# Leading electrostatic error of a charged-defect supercell

A defect of charge $q$ in a periodic cubic cell of side $L$, with a neutralising background, has an electrostatic energy that differs from that of the isolated defect by

$$\Delta E=-\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon_r L}+O(L^{-3}).$$

Here $\varepsilon_r$ is the static dielectric constant of the host, and $\alpha$ = 2.837 is the Madelung constant of the simple cubic array. The model that shows this in closed form has one site and one basis function: a Gaussian charge in a uniform dielectric.

## 1. Premises and conventions

Units are SI, and $q_e>0$ is the elementary charge.

- **P1, host.** The host is a linear, homogeneous, isotropic dielectric with permittivity $\varepsilon=\varepsilon_0\varepsilon_r$ at every wavelength.
- **P2, defect.** The defect is a rigid charge density $\rho(\mathbf r)$ of total charge $q=Zq_e$. This is the charge before screening by the host, and its shape does not depend on $L$.
- **P3, cell.** The density is repeated on the lattice $L\mathbf n$, whose reciprocal vectors are $\mathbf G=2\pi\mathbf m/L$. The vectors $\mathbf n$ and $\mathbf m$ are integer triples of lengths $n$ and $m$.
- **P4, background.** A uniform density $-q/L^3$ is added, and the cell average of the potential $\phi$ is set to zero.

A periodic potential requires a neutral cell. Integrate Poisson's equation $-\varepsilon\nabla^2\phi=\rho_{\rm tot}$ over one cell: the fluxes through opposite faces cancel, so the total charge must vanish.

Define the transform of one defect as an integral over all space,

$$\tilde\rho(\mathbf k)=\int\rho(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r .$$

The repeated density has Fourier coefficients $\tilde\rho(\mathbf G)/L^3$, and the background cancels the one at $\mathbf G=0$. For the others, Poisson's equation gives $\phi_{\mathbf G}=\tilde\rho(\mathbf G)/(\varepsilon L^3G^2)$. The energy per cell, $\tfrac12\int\rho_{\rm tot}\,\phi\,d^3r$, is therefore

$$E_{\rm per}=\frac{1}{2\varepsilon L^3}\sum_{\mathbf G\ne0}\frac{|\tilde\rho(\mathbf G)|^2}{G^2}. \tag{1}$$

One defect in the infinite host, with its potential vanishing at infinity, has

$$E_{\rm iso}=\frac{1}{2\varepsilon}\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf k)|^2}{k^2}. \tag{2}$$

The error is defined as $\Delta E=E_{\rm per}-E_{\rm iso}$, the difference between a sum and the corresponding integral. A negative $\Delta E$ means that the supercell energy is too low. The correction to be added to it is $-\Delta E$.

## 2. The model: one Gaussian

Take a spherical Gaussian of width $\sigma$:

$$\rho(r)=\frac{q}{(2\pi\sigma^2)^{3/2}}\,e^{-r^2/2\sigma^2},\qquad \tilde\rho(k)=q\,e^{-k^2\sigma^2/2}.$$

The problem has one energy scale and one dimensionless parameter, written either as $s$ or as $\tau$:

$$E_L=\frac{q^2}{8\pi\varepsilon L},\qquad s=\frac{\sigma}{L},\qquad \tau=4\pi s^2 .$$

In (2) the $k^2$ of the volume element cancels the Coulomb denominator, leaving a Gaussian integral:

$$E_{\rm iso}=\frac{q^2}{4\pi^2\varepsilon}\int_0^\infty e^{-k^2\sigma^2}dk=\frac{q^2}{8\pi^{3/2}\varepsilon\sigma}=\frac{2E_L}{\sqrt\tau}. \tag{3}$$

In (1) put $G=2\pi m/L$, so that $G^2\sigma^2=\pi\tau m^2$:

$$E_{\rm per}=E_L\sum_{\mathbf m\ne0}\frac{e^{-\pi\tau m^2}}{\pi m^2}. \tag{4}$$

## 3. Solution in closed form

**Step 1: write both energies as integrals over one variable.** Use

$$\frac{e^{-\pi\tau m^2}}{\pi m^2}=\int_\tau^\infty e^{-\pi t m^2}dt,\qquad \frac{2}{\sqrt\tau}=\int_\tau^\infty t^{-3/2}dt .$$

All terms of (4) are positive, so sum and integral may be exchanged. The sum over $\mathbf m$ then factorises into three copies of the theta function

$$\theta(t)=\sum_{j=-\infty}^{\infty}e^{-\pi tj^2}.$$

Subtracting (3) from (4) gives

$$\frac{\Delta E}{E_L}=\int_\tau^\infty f(t)\,dt,\qquad f(t)=\theta(t)^3-1-t^{-3/2}. \tag{5}$$

The three parts of $f$ are the periodic array, the removal of $\mathbf G=0$ by the background, and the isolated defect. The width enters through the lower limit and nowhere else.

**Step 2: find the behaviour at both ends.** Poisson summation of a Gaussian gives Jacobi's identity,

$$\theta(t)=t^{-1/2}\,\theta(1/t).$$

It turns the reciprocal-space form of $f$ into a real-space form:

$$f(t)=-1+t^{-3/2}\sum_{\mathbf n\ne0}e^{-\pi n^2/t}. \tag{6}$$

The term $\mathbf n=0$ has cancelled the isolated defect. By (6), $f\to-1$ as $t\to0$. By (5), $f$ approaches $-t^{-3/2}$ as $t\to\infty$. The integral over all $t$ therefore converges, and it defines a pure number:

$$\alpha=-\int_0^\infty f(t)\,dt. \tag{7}$$

**Step 3: restore the lower limit.** The integral in (5) equals $-\alpha$ minus the integral of $f$ from $0$ to $\tau$. Insert (6) in the latter. The constant $-1$ contributes $+\tau$ to $\Delta E/E_L$. Each lattice term is integrated with the substitution $v=n\sqrt{\pi/t}$:

$$\int_0^\tau t^{-3/2}e^{-\pi n^2/t}\,dt=\frac{2}{n\sqrt\pi}\int_{n\sqrt{\pi/\tau}}^\infty e^{-v^2}dv=\frac1n\,\mathrm{erfc}\!\left(n\sqrt{\pi/\tau}\right). \tag{8}$$

Since $\sqrt{\pi/\tau}=1/(2s)$, the result is $\Delta E/E_L=-\alpha+\tau-W(s)$. With units restored,

$$\boxed{\;\Delta E=-\frac{\alpha q^2}{8\pi\varepsilon L}+\frac{q^2\sigma^2}{2\varepsilon L^3}-E_L\,W(s)\;} \tag{9}$$

$$W(s)=\sum_{\mathbf n\ne0}\frac1n\,\mathrm{erfc}\!\left(\frac{n}{2s}\right). \tag{10}$$

No expansion has been made, so (9) holds for every $\sigma>0$ and $L>0$.

**The three terms.**

- The first does not contain $\sigma$. It is the error that remains for a point charge, although (3) and (4) each diverge as $\sigma\to0$.
- The second comes from the $-1$ in (6), that is, from the background. It is positive and proportional to the squared width.
- The third comes from overlap with the images. Two such Gaussians a distance $d$ apart interact with energy $q^2\,\mathrm{erf}(d/2\sigma)/(4\pi\varepsilon d)$. The shortfall against two point charges, summed over images with half of each pair assigned to the cell, is $E_LW$.

**Size of the overlap term.** Use $\mathrm{erfc}\,v\le e^{-v^2}/(v\sqrt\pi)$ and $n\ge1$ in (10):

$$0<W(s)\le\frac{2s}{\sqrt\pi}\left[\theta(1/\tau)^3-1\right].$$

The bracket begins with $6e^{-L^2/4\sigma^2}$. At fixed $\sigma$, $W$ therefore falls faster than any power of $1/L$. The expansion of the model's error in powers of $1/L$ has two terms, $L^{-1}$ and $L^{-3}$.

**Sign of the error.** For $t\ge1$ and $m\ge1$, each product $t^{3/2}e^{-\pi tm^2}$ decreases with $t$, because $\pi m^2>3/2$. Hence $t^{3/2}[\theta(t)^3-1]$ is at most $\theta(1)^3-1$ = 0.282, which is less than 1. So $f<0$ for $t\ge1$.

Jacobi's identity gives $f(t)=t^{-3/2}f(1/t)$, which carries this sign over to $t<1$. With $f$ negative everywhere, (5) and (7) give

$$-\alpha E_L<\Delta E<0. \tag{11}$$

The supercell energy of the Gaussian is too low at every width, and the leading term bounds the size of the error.

The full error (9), plotted in units of $E_L$ against $s=\sigma/L$, rises from the point-charge value $-\alpha$ but stays below zero as the Gaussian widens. The two power terms alone, $-\alpha+4\pi s^2$, follow it closely for a narrow charge, then pull away and cross zero at $s$ = 0.475. The gap between the two curves is the overlap term $W(s)$, which keeps the error negative.

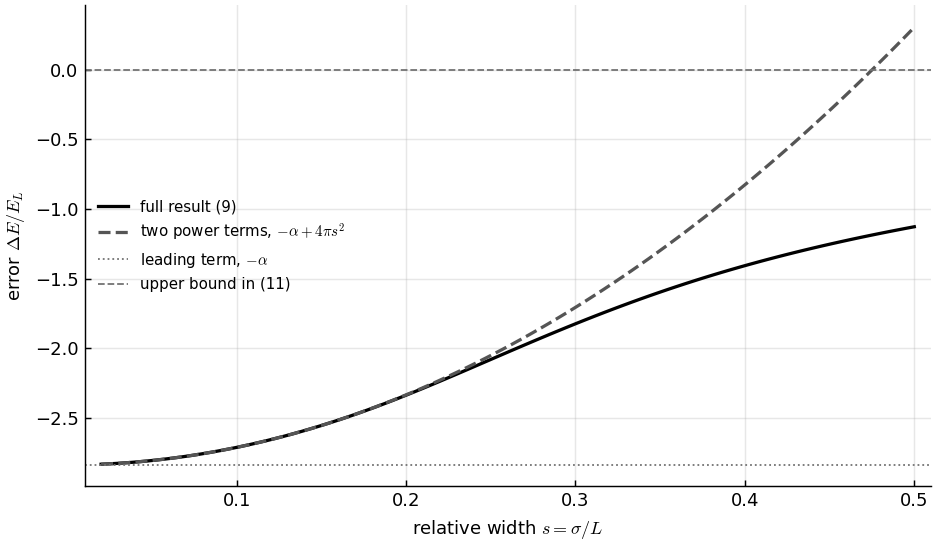

## 4. The value of $\alpha$

The constant $\alpha$ does not depend on $\tau$, so (9) may be solved for it at any width. Choose $\tau=1$, where the real-space and reciprocal-space terms share the decay factor $e^{-\pi n^2}$. Then (3), (4) and (9) give

$$\sum_{\mathbf m\ne0}\frac{e^{-\pi m^2}}{\pi m^2}-2=-\alpha+1-\sum_{\mathbf n\ne0}\frac{\mathrm{erfc}(\sqrt\pi\,n)}{n}.$$

Both sums run over the same integer triples, so

$$\alpha=3-\sum_{\mathbf n\ne0}\left[\frac{e^{-\pi n^2}}{\pi n^2}+\frac{\mathrm{erfc}(\sqrt\pi\,n)}{n}\right]. \tag{12}$$

Group the vectors into shells of equal $n^2$:

| $n^2$ | Vectors in shell | Contribution to the sum | Running value of $\alpha$ |
|---|---|---|---|
| 1 | 6 | 0.156 | 2.844334 |
| 2 | 12 | 0.00690 | 2.837435 |
| 3 | 8 | 1.34 × 10⁻⁴ | 2.837301 |
| 4 | 6 | 3.27 × 10⁻⁶ | 2.837298 |
| 5 | 24 | 4.54 × 10⁻⁷ | 2.837297 |
| 6 | 24 | 1.64 × 10⁻⁸ | 2.837297 |

Numerical integration of (7) gives 2.837297, in agreement. This value belongs to the simple cubic array, with $L$ the edge of the cube.

## 5. Comparison with the general statement

Keep P1 to P4 and let $\rho$ have any shape with finite $E_{\rm iso}$. Add one premise:

- **P5, confinement.** The density vanishes outside a ball of radius $b<L/2$ about the origin.

A unit point charge, together with its images and background, produces the potential

$$g(\mathbf r)=\frac{1}{\varepsilon L^3}\sum_{\mathbf G\ne0}\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2}=\frac{1}{4\pi\varepsilon}\left[\frac1r+h(\mathbf r)\right].$$

The second equality defines $h$. Equation (1) is half the double integral of $\rho(\mathbf r)\rho(\mathbf r')$ with $g(\mathbf r-\mathbf r')$. Equation (2) is the same with $h$ left out. Their difference is

$$\Delta E=\frac{1}{8\pi\varepsilon}\iint\rho(\mathbf r)\,\rho(\mathbf r')\,h(\mathbf r-\mathbf r')\,d^3r\,d^3r'. \tag{13}$$

By P5, $|\mathbf r-\mathbf r'|\le2b<L$. It is thus enough to know $h$ inside the ball of radius $L$, which contains no image.

**Value at the origin.** Put $\boldsymbol\xi=\mathbf r/L$. Treat the sum in $g$ as in Step 1, and write $1/\xi$ by means of (8) with $\tau\to\infty$:

$$L\,h=\int_0^\infty\left[\sum_{\mathbf m}e^{-\pi tm^2+2\pi i\,\mathbf m\cdot\boldsymbol\xi}-1-t^{-3/2}e^{-\pi\xi^2/t}\right]dt .$$

By Poisson summation the last term cancels the part of the sum that is singular at small $t$ and $\xi$. The limit $\xi\to0$ may therefore be taken under the integral. The integrand becomes $f(t)$, and (7) gives $h(0)=-\alpha/L$.

**Curvature.** Inside the ball, $-\varepsilon\nabla^2g=\delta(\mathbf r)-1/L^3$. The term $1/r$ supplies the delta function, so $\nabla^2h=4\pi/L^3$. A particular solution is $2\pi r^2/(3L^3)$.

**Harmonic remainder.** What is left of $h$ is harmonic and has cubic symmetry. Expand it in homogeneous harmonic polynomials. Inversion removes all odd degrees. At degree 2 every cubic invariant is a multiple of $r^2$, which is not harmonic, so the next term has degree 4. Since $Lh$ is a function of $\mathbf r/L$, a term of degree $\ell$ carries the factor $L^{-\ell-1}$:

$$h(\mathbf r)=-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+\frac{c_4}{L^5}\left(x^4+y^4+z^4-\tfrac35r^4\right)+\dots \tag{14}$$

Here $c_4$ is a pure number fixed by the lattice.

**Energy.** Define the dipole moment and the second radial moment,

$$\mathbf p=\int\rho\,\mathbf r\,d^3r,\qquad Q=\int\rho\,r^2\,d^3r .$$

The double integral of $\rho(\mathbf r)\rho(\mathbf r')$ is $q^2$. With the weight $|\mathbf r-\mathbf r'|^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$ it is $2(qQ-p^2)$. Inserting (14) in (13) gives

$$\boxed{\;\Delta E=-\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon_rL}+\frac{qQ-p^2}{6\varepsilon_0\varepsilon_rL^3}+O(L^{-5})\;} \tag{15}$$

Four consequences follow.

1. The leading term depends on the defect through $q^2$ alone. It lowers the energy for either sign of the charge.
2. There is no $L^{-2}$ term, because $h$ has no part linear in $\mathbf r$.
3. The $L^{-3}$ term does not depend on the origin. A shift by $\mathbf d$ sends $\mathbf p$ to $\mathbf p-q\mathbf d$ and $Q$ to $Q-2\,\mathbf p\cdot\mathbf d+qd^2$, which leaves $qQ-p^2$ unchanged.
4. For a spherical density obeying P5 the series stops after two terms. By the mean-value theorem, averaging a harmonic function of $\mathbf r-\mathbf r'$ over spheres in $\mathbf r'$ and then in $\mathbf r$ gives its value at the origin. That value is zero for every term of degree 4 or higher.

The Gaussian has $\mathbf p=0$ and $Q=3q\sigma^2$, so the second term of (15) becomes $q^2\sigma^2/(2\varepsilon L^3)$, as in (9).

| Order | One Gaussian, (9) | Confined density, (15) |
|---|---|---|
| $L^{-1}$ | $-\alpha q^2/(8\pi\varepsilon L)$ | the same |
| $L^{-3}$ | $q^2\sigma^2/(2\varepsilon L^3)$ | $(qQ-p^2)/(6\varepsilon L^3)$ |
| $L^{-5}$ and higher powers | none | none if spherical |
| Overlap with images | $-E_LW(s)$ | none, by P5 |

The model reproduces both terms of the general statement. Its tail lies outside P5 and produces the overlap term.

## 6. Doubly positive self-interstitial in a 512-atom cell

The diamond structure has 8 atoms per conventional cube of edge $a$. A cubic supercell of $N$ host atoms therefore has $L=a\,(N/8)^{1/3}$, and $N$ = 512 means 4 cubes along each edge. The interstitial is one extra atom, represented by a Gaussian with $Z$ = 2.

For silicon take the compiled static dielectric constant $\varepsilon_r$ = 11.7 (300 K, Ioffe Institute). The cube edge $a$ = 0.54 nm and the width $\sigma$ = 0.2 nm are assumed parameters. All energies that follow are those of this model.

The cell has $L$ = 2.16 nm, $s$ = 0.0926 and $E_L$ = 0.1140 eV. The terms of (9) are:

- leading term $-\alpha E_L$: -323.3 meV;
- $L^{-3}$ term: 12.3 meV;
- overlap term: −1.5 × 10⁻¹¹ meV;
- total $\Delta E$: -311.1 meV.

As a check, evaluate the two energies separately. Equation (3) gives $E_{\rm iso}$ = 694.4 meV. Direct summation of (4), with each component of $\mathbf m$ running from $-7$ to $7$, gives $E_{\rm per}$ = 383.3 meV. Their difference is -311.1 meV, in agreement with (9).

Adding the leading correction of 0.323 eV leaves the energy too high by 12.3 meV. The ratio of the second term to the size of the first is $4\pi s^2/\alpha$, here 3.8 %.

The same defect in cells of 2, 3, 4 and 5 cubes per edge has the following errors, in meV:

| $N$ | $L$ (nm) | $L^{-1}$ term | $L^{-3}$ term | Overlap term | $\Delta E$ |
|---|---|---|---|---|---|
| 64 | 1.08 | -646.7 | 98.2 | −0.18 | -548.6 |
| 216 | 1.62 | -431.1 | 29.1 | −9.3 × 10⁻⁶ | -402.0 |
| 512 | 2.16 | -323.3 | 12.3 | −1.5 × 10⁻¹¹ | -311.1 |
| 1000 | 2.70 | -258.7 | 6.3 | −7.4 × 10⁻¹⁹ | -252.4 |

The leading term scales as $N^{-1/3}$ and the second as $N^{-1}$. Halving the leading term takes eight times as many atoms. Reducing it to 10 meV by size alone takes $L$ = 70 nm, or $N$ = 1.7 × 10⁷.

## 7. Consequences

**Transition level.** Write the formation energy of charge state $Z$ as $F_Z+ZE_F$, with the Fermi level $E_F$ measured from the valence-band edge. Assume that every charge state has the same width $\sigma$. Assume also that the band edge and all other contributions to $F_Z$ are independent of $L$. The error in $F_Z$ is then $(Z/2)^2\,\Delta E$, where $\Delta E$ is the value for $Z=2$.

The doubly positive and neutral states have equal formation energies at

$$E_{2+/0}=\frac{F_0-F_2}{2}.$$

The supercell shifts this level by $-\Delta E/2$, away from the valence band. In the 512-atom cell the shift is 0.156 eV. This is 14 % of the compiled band gap of 1.12 eV (300 K, Wing 2021).

**Order of the charge states.** Define $U=F_0-2F_1+F_2$. At $E_F=E_{2+/0}$ the singly positive state lies $U/2$ below the other two. It is therefore the lowest of the three over some interval of $E_F$ if $U>0$, and over none if $U<0$. The error in $U$ is

$$\Delta E-2\cdot\frac{\Delta E}{4}=\frac{\Delta E}{2}.$$

A model defect with $U$ between zero and 0.156 eV thus appears to have negative $U$ in the uncorrected cell.

**Extrapolation in $1/L$.** Write the two power terms of (9) as

$$E_{\rm per}(L)=E_{\rm iso}-\frac AL+\frac B{L^3},\qquad A=\frac{\alpha q^2}{8\pi\varepsilon},\qquad B=\frac{q^2\sigma^2}{2\varepsilon}.$$

A straight line in $1/L$ through the energies of two cells, $L_1$ and $L_2$, has the intercept

$$\frac{L_2E_{\rm per}(L_2)-L_1E_{\rm per}(L_1)}{L_2-L_1}=E_{\rm iso}-B\,\frac{L_1+L_2}{L_1^2L_2^2}.$$

For the cells with 3 and 4 cubes per edge the intercept is too low by 38.2 meV. This is larger in size than the 12.3 meV left by adding $A/L$ to the energy of the bigger cell.

## 8. Screening of finite range

Relax P1 so that screening dies out at short wavelengths, over a length $\lambda$:

$$\frac{1}{\varepsilon_r(k)}=1-\left(1-\frac1{\varepsilon_r}\right)e^{-k^2\lambda^2}.$$

This equals $1/\varepsilon_r$ at $k=0$ and tends to 1 at large $k$. In (1) and (2), $1/\varepsilon$ is replaced by $1/[\varepsilon_0\varepsilon_r(k)]$ under the sum and the integral.

The product $e^{-k^2\sigma^2}/\varepsilon_r(k)$ is a difference of two Gaussians. Equation (9) therefore applies twice, with $\varepsilon_0$ in place of $\varepsilon$: once with squared width $\sigma^2$ and weight 1, and once with squared width $\sigma^2+\lambda^2$ and weight $-(1-1/\varepsilon_r)$. The weights add up to $1/\varepsilon_r$. Apart from overlap terms, which again fall faster than any power of $1/L$,

$$\Delta E=-\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon_rL}+\frac{q^2\left[\sigma^2-(\varepsilon_r-1)\lambda^2\right]}{2\varepsilon_0\varepsilon_rL^3}. \tag{16}$$

The $L^{-3}$ term changes sign at $\lambda=\sigma/\sqrt{\varepsilon_r-1}$, here 0.061 nm. For an assumed $\lambda$ = 0.1 nm it is −20.6 meV in the 512-atom cell, against 12.3 meV for $\lambda=0$.

The coefficient of $L^{-3}$ thus depends on the shape of the charge and on the range of the screening. The leading term of (9), (15) and (16) is the same, and is fixed by $q$, $L$, the long-wavelength dielectric constant and $\alpha$. For the doubly positive interstitial in the model cell it makes the energy too low by 0.323 eV.